## Problem

A model system consists of one spin-½ electron on a dangling bond in a hydrogenated silicon film and one nearby $^1$H nucleus, in a static field of 1.2 T. Microwaves drive the electron. Show by two different methods that

1. a spin lock at $\omega_1=\omega_n$ (nuclear orientation via electron spin locking, NOVEL) gives $P_n(t)=P_e\sin^2(Bt/4)$;
2. in a detuning sweep of rate $r$ (integrated solid effect), each crossing of $\omega_{\rm eff}=\omega_n$ exchanges the polarisations with probability
$$p=1-\exp\!\left[-\frac{\pi B^2\omega_1^2}{8\,\omega_n\sqrt{\omega_n^2-\omega_1^2}\;r}\right];$$
3. a full passage with two crossings gives the phase-averaged result $P_n=2p(1-p)P_e$.

Then state what each method assumes, and evaluate the results for the model.

## Conventions

In the frame rotating with the microwaves,
$$\frac{H}{\hbar}=\Omega S_z+\omega_1S_x+\omega_nI_z+A\,S_zI_z+B\,S_zI_x .$$

All frequencies are angular. $\Omega$ is the electron detuning, $\omega_1>0$ the microwave nutation frequency, and $A$ and $B>0$ the secular and pseudosecular hyperfine couplings. The nuclear $z$ axis points in the direction that makes $\omega_n$ positive.

The electron sees an effective field of size and tilt
$$\omega_{\rm eff}=\sqrt{\Omega^2+\omega_1^2},\qquad \cos\theta=\frac{\Omega}{\omega_{\rm eff}},\qquad \sin\theta=\frac{\omega_1}{\omega_{\rm eff}} .$$

$P_e$ is the population of the lower electron level in this field minus that of the upper one, before the transfer. $P_n$ is the corresponding difference for the nucleus in the static field. Initially $P_n=0$, and there are no coherences between the levels.

In the spin lock $\Omega=0$, and a preceding pulse has placed the electron polarisation along the microwave field. In the sweep $\Omega$ runs linearly from a large positive to a large negative value, with $r=|d\Omega/dt|$ and $\omega_1<\omega_n$.

## Method A: tilted frame, energy representation and coherent passage

### A1. Reduction to two levels

Let $z'$ lie along the effective field. Then
$$S_z=S_{z'}\cos\theta-S_{x'}\sin\theta,\qquad S_x=S_{z'}\sin\theta+S_{x'}\cos\theta ,$$
and the electron terms become $\Omega S_z+\omega_1S_x=\omega_{\rm eff}S_{z'}$.

During a sweep the tilted frame turns at the rate $|\dot\theta|=r\omega_1/\omega_{\rm eff}^2\le r/\omega_1$. This adds a term of size $|\dot\theta|$ transverse to $z'$. It is dropped under the premise $r\ll\omega_1^2$, so the electron follows the effective field.

The pseudosecular coupling contains
$$-B\sin\theta\,S_{x'}I_x=-\frac{B\sin\theta}{4}\left(S'_+I_-+S'_-I_++S'_+I_++S'_-I_-\right).$$

The first two terms connect $|1\rangle=|+,\downarrow\rangle$ and $|2\rangle=|-,\uparrow\rangle$, where the signs refer to $S_{z'}$ and the arrows to $I_z$. The energies of these states, divided by $\hbar$, differ by
$$\delta=\omega_{\rm eff}-\omega_n .$$

The states joined by the last two terms differ by $\omega_{\rm eff}+\omega_n$. The remaining off-diagonal hyperfine terms, $B\cos\theta\,S_{z'}I_x$ and $-A\sin\theta\,S_{x'}I_z$, join states that differ by $\omega_n$ and $\omega_{\rm eff}$. All of these are dropped under the premise $|A|,B\ll\omega_1,\omega_n$. The diagonal term $A\cos\theta\,S_{z'}I_z$ shifts $|1\rangle$ and $|2\rangle$ equally and leaves $\delta$ unchanged.

After a choice of sign for $|2\rangle$, the pair obeys
$$\frac{H_{12}}{\hbar}=\begin{pmatrix}\delta/2&V\\V&-\delta/2\end{pmatrix},\qquad V=\frac{B\sin\theta}{4}.$$

### A2. From transition probability to polarisation

Let $T$ be the probability of a transition between $|1\rangle$ and $|2\rangle$. Their initial populations are $(1-P_e)/4$ and $(1+P_e)/4$. The transition therefore carries a net population $TP_e/2$ from $|2\rangle$ to $|1\rangle$, that is, from nuclear $\uparrow$ to nuclear $\downarrow$. The lower nuclear level is $\downarrow$, so
$$P_n=T\,P_e .$$

### A3. Spin lock

Here $\theta=\pi/2$, $V=B/4$ and $\delta=\omega_1-\omega_n$ are constant. The eigenvalues of $H_{12}/\hbar$ are $\pm\sqrt{V^2+\delta^2/4}$, and the time evolution gives
$$T(t)=\frac{V^2}{V^2+\delta^2/4}\,\sin^2\!\left(t\sqrt{V^2+\delta^2/4}\right).$$

The prefactor reaches 1 at $\delta=0$, which is the matching condition $\omega_1=\omega_n$. There
$$P_n(t)=P_e\sin^2\frac{Bt}{4}.$$

The first complete transfer occurs at $t=2\pi/B$.

### A4. One crossing of the sweep

At a crossing $\omega_{\rm eff}=\omega_n$, hence
$$|\Omega|=\sqrt{\omega_n^2-\omega_1^2},\qquad V=\frac{B\omega_1}{4\omega_n}.$$

Since $d\omega_{\rm eff}/d\Omega=\Omega/\omega_{\rm eff}$, the gap changes at the rate
$$v=\left|\frac{d\delta}{dt}\right|=\frac{r\sqrt{\omega_n^2-\omega_1^2}}{\omega_n}.$$

Near the crossing set $\delta=vt$ and hold $V$ constant. The opposite slope exchanges the roles of the two states and leaves the probabilities unchanged. After removal of a common phase, the amplitudes $a$ of $|1\rangle$ and $b$ of $|2\rangle$ obey
$$i\dot a=Vb,\qquad i\dot b=Va-vt\,b .$$

Write $a=\int\tilde a(s)e^{-ist}ds$ and $b=\int\tilde b(s)e^{-ist}ds$. Multiplication of $b$ by $t$ becomes $-i\,d/ds$ acting on $\tilde b$, so
$$s\tilde a=V\tilde b,\qquad \frac{d\tilde b}{ds}=-i\left(\frac sv-\frac{\kappa}{s}\right)\tilde b,\qquad \kappa=\frac{V^2}{v}.$$

A solution is
$$\tilde b(s)=N\,(s+i0)^{i\kappa}\,e^{-is^2/2v}.$$

The symbol $+i0$ means that the path passes above the branch point $s=0$. The ends of the path are turned slightly so that the Gaussian factor decays.

For large $|t|$ the integral for $b$ is dominated by the point of stationary phase, $s_*=-vt$.

- **Early times, $t\to-\infty$.** Here $s_*>0$ and $|s_*^{i\kappa}|=1$. The stationary contribution to $a$ carries the factor $V/s_*$ and vanishes. To the left of $s_*$ the path can be moved upwards, where the integrand decays, so the branch point contributes nothing. The system starts in $|2\rangle$.
- **Late times, $t\to+\infty$.** Here $s_*<0$ has the argument $\pi$, so $|(s_*+i0)^{i\kappa}|=|e^{i\pi\cdot i\kappa}|=e^{-\pi\kappa}$. The branch point contributes to $b$ a term of order $1/t$, which vanishes.

The Gaussian width is the same at both times, so
$$\left|\frac{b(+\infty)}{b(-\infty)}\right|^2=e^{-2\pi\kappa},\qquad p=1-e^{-2\pi V^2/v}.$$

Insertion of $V$ and $v$ gives
$$\frac{2\pi V^2}{v}=2\pi\,\frac{B^2\omega_1^2}{16\,\omega_n^2}\,\frac{\omega_n}{r\sqrt{\omega_n^2-\omega_1^2}}=\frac{\pi B^2\omega_1^2}{8\,\omega_n\sqrt{\omega_n^2-\omega_1^2}\;r},$$
which is the stated exponent.

### A5. Two crossings

The gap $\delta$ is positive at first, negative between the crossings and positive again afterwards. Both crossings involve the same pair of states and have the same $V$ and $v$.

A transition over the whole passage can happen at the first crossing or at the second. Each path has an amplitude of modulus $\sqrt{p(1-p)}$. With $\Phi$ the relative phase of the paths,
$$T=\left|\sqrt{p(1-p)}+\sqrt{p(1-p)}\,e^{i\Phi}\right|^2=2p(1-p)(1+\cos\Phi).$$

If $\Phi$ is uniformly distributed over $2\pi$ in the ensemble, the cosine averages to zero and
$$\boxed{P_n=2p(1-p)\,P_e}$$

## Method B: time-ordered exchange series and polarisation map

### B1. Coupling from matrix elements

The electron eigenstates in the effective field are
$$|+\rangle=\cos\tfrac\theta2|\uparrow\rangle+\sin\tfrac\theta2|\downarrow\rangle,\qquad |-\rangle=-\sin\tfrac\theta2|\uparrow\rangle+\cos\tfrac\theta2|\downarrow\rangle .$$

They give $\langle+|S_z|-\rangle=-\tfrac12\sin\theta$. With $\langle\downarrow|I_x|\uparrow\rangle=\tfrac12$, the exchange $|-,\uparrow\rangle\to|+,\downarrow\rangle$ has the matrix element $-B\sin\theta/4$. Its sign is absorbed in a state, which leaves $V=B\sin\theta/4$.

In the interaction picture of the Zeeman and microwave terms, this element carries the phase factor $e^{i\varphi(t)}$ with $\dot\varphi=\omega_{\rm eff}-\omega_n$. The other off-diagonal hyperfine elements have phases that advance at $\omega_{\rm eff}$, $\omega_n$ or $\omega_{\rm eff}+\omega_n$. They are dropped for $|A|,B\ll\omega_1,\omega_n$. The electron states are taken to follow the field, for $r\ll\omega_1^2$. What remains is
$$\frac{H_I}{\hbar}=V\left(e^{i\varphi}|1\rangle\langle2|+e^{-i\varphi}|2\rangle\langle1|\right).$$

A return to $|1\rangle$ needs an even number of exchanges. The survival amplitude is therefore
$$C=\sum_{n=0}^{\infty}(-V^2)^nJ_n,\qquad J_n=\int_{t_1<\dots<t_{2n}}\!\exp\Big\{i\sum_{k=1}^n[\varphi(t_{2k})-\varphi(t_{2k-1})]\Big\}\,dt_1\cdots dt_{2n},$$
with $J_0=1$.

### B2. Spin lock

For $\omega_1\ne\omega_n$ the single-exchange amplitude has the modulus $V\left|\dfrac{\sin(\delta t/2)}{\delta/2}\right|$, which stays bounded. At $\omega_1=\omega_n$ it becomes $Vt$ and grows steadily, which identifies the matching condition.

At matching $\varphi$ is constant. Then $J_n$ is the volume of the ordered region, $t^{2n}/(2n)!$, and
$$C=\sum_{n=0}^\infty\frac{(-1)^n(Vt)^{2n}}{(2n)!}=\cos Vt .$$

With $V=B/4$ the exchange probability is $T=1-C^2=\sin^2(Bt/4)$.

The interaction conserves $S_{z'}+I_z$, so $P_e+P_n$ is conserved. The difference $P_e-P_n$ is proportional to the population difference within the pair and is multiplied by $(1-T)-T$. Starting from $(P_e,0)$, the nuclear polarisation becomes
$$P_n=\tfrac12\left[P_e-(1-T)P_e+TP_e\right]=TP_e=P_e\sin^2\frac{Bt}{4}.$$

### B3. One crossing of the sweep

Expand the phase about the instant where it is stationary, $\varphi=\pm vt^2/2$ up to a constant. Differentiation of $\omega_{\rm eff}^2=\Omega^2+\omega_1^2$ gives $\omega_{\rm eff}\dot\omega_{\rm eff}=\Omega\dot\Omega$. At $\omega_{\rm eff}=\omega_n$ this yields $v=r\sqrt{\omega_n^2-\omega_1^2}/\omega_n$. The lower sign conjugates every $J_n$, so the upper sign suffices.

For the term with $n$ pairs of exchanges, introduce
$$y_k=t_{2k}-t_{2k-1},\qquad x_k=t_{2k-1}-\sum_{j<k}y_j .$$

This substitution has unit Jacobian. The time ordering becomes $y_k\ge0$ and $x_1\le x_2\le\dots\le x_n$, while
$$\sum_k\left(t_{2k}^2-t_{2k-1}^2\right)=2\sum_kx_ky_k+\Big(\sum_ky_k\Big)^2 .$$

The integrand is unchanged when the pairs $(x_k,y_k)$ are permuted. The ordered region therefore gives $1/n!$ of the integral over unrestricted $x_k$.

With symmetric limits $\pm X$, each $x_k$ integral gives
$$\int_{-X}^{X}e^{ivx_ky_k}dx_k=\frac{2\sin(vXy_k)}{vy_k}.$$

As $X\to\infty$ this function concentrates at $y_k=0$. Its integral over $y_k\ge0$ is $\pi/v$. The remaining factor $\exp[\tfrac{iv}{2}(\sum_k y_k)^2]$ equals 1 there, so $J_n=(\pi/v)^n/n!$ and
$$C=\sum_{n=0}^\infty\frac{1}{n!}\left(-\frac{\pi V^2}{v}\right)^n=e^{-\pi V^2/v}.$$

Hence $p=1-C^2=1-e^{-2\pi V^2/v}$. With $V=B\omega_1/(4\omega_n)$ and the above $v$,
$$p=1-\exp\!\left[-\frac{\pi B^2\omega_1^2}{8\,\omega_n\sqrt{\omega_n^2-\omega_1^2}\;r}\right].$$

### B4. Two crossings

The first crossing leaves populations and a coherence between $|1\rangle$ and $|2\rangle$. Before the second crossing the coherence acquires a phase. If this phase is uniformly distributed, the average coherence is zero and the polarisations alone enter the second crossing.

By the conservation argument of B2, each crossing acts on the column $(P_e,P_n)$ through
$$M=\begin{pmatrix}1-p&p\\p&1-p\end{pmatrix}.$$

Two crossings give
$$M^2\begin{pmatrix}P_e\\0\end{pmatrix}=P_e\begin{pmatrix}1-2p(1-p)\\2p(1-p)\end{pmatrix}.$$

The lower entry is the required nuclear polarisation, $2p(1-p)P_e$.

## Assumptions

**Both methods** use one electron and one nucleus, no relaxation, $P_n=0$ initially, and $|A|,B\ll\omega_1,\omega_n$. For the sweep they also use $\omega_1<\omega_n$, $r\ll\omega_1^2$, a linear gap with constant $V$ at each crossing, crossings separated by much more than their duration, and a uniformly distributed phase between them.

**Method A** takes the long-time limit of an integral representation by stationary phase. It keeps the coherence until the end and averages the final probability. It therefore also gives the transfer at a fixed phase, $2p(1-p)(1+\cos\Phi)$.

**Method B** takes the limit $X\to\infty$ term by term in the series, with symmetric time limits. It averages the coherence away before the second crossing. It therefore gives the averaged transfer without the interference term.

## Evaluation for the model

The assumed parameters are a nuclear frequency per field of 42.6 MHz/T, a coupling $B/2\pi=$ 0.5 MHz and, for the sweep, $\omega_1/2\pi=$ 20 MHz. The nuclear frequency is then $\omega_n/2\pi=$ 51.1 MHz.

**Spin lock.** The microwave nutation frequency must be raised to this same value. The first full transfer takes $2\pi/B=$ 2.00 µs.

**Sweep.** The detuning $\Omega/2\pi$ covers a total range of 200 MHz, centred on resonance. The crossings lie at $\Omega/2\pi=\pm$ 47.0 MHz, inside this range.

| Sweep duration (ms) | $p$ | $P_n/P_e$ |
|---|---|---|
| 0.1 | 0.0500 | 0.0950 |
| 0.5 | 0.226 | 0.350 |
| 5 | 0.923 | 0.142 |

For the fastest sweep $r/\omega_1^2=$ 8.0 × 10⁻⁴, in accordance with the premise $r\ll\omega_1^2$.

The function $2p(1-p)$ has its maximum, ½, at $p=$ ½. The exponent in $p$ then has the magnitude $\ln2$, so the best rate is
$$r_{\rm best}=\frac{\pi B^2\omega_1^2}{8\ln2\;\omega_n\sqrt{\omega_n^2-\omega_1^2}} .$$

For the model this corresponds to a sweep duration of 1.35 ms. The longest sweep in the table transfers less than the middle one, because the second crossing returns much of the polarisation gained at the first. In the limit $r\to0$, $p\to1$ and the averaged transfer vanishes.

The plot below shows $P_n/P_e$ after one crossing and, phase-averaged, after two, against the duration of the full sweep, with $B/2\pi=$ 0.5 MHz, $\omega_1/2\pi=$ 20 MHz, $\omega_n/2\pi=$ 51.1 MHz and the sweep range of 200 MHz held fixed. For fast sweeps the second crossing nearly doubles the polarisation. The curves meet at the best duration, where the two-crossing curve has its maximum of ½; for slower sweeps it falls while the one-crossing curve rises towards 1.

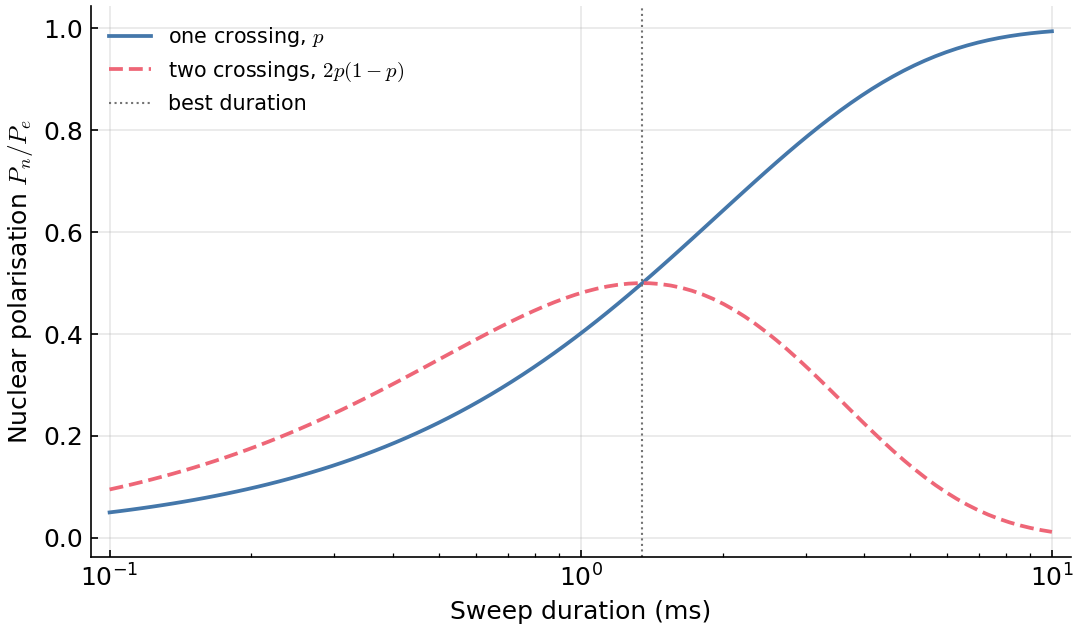

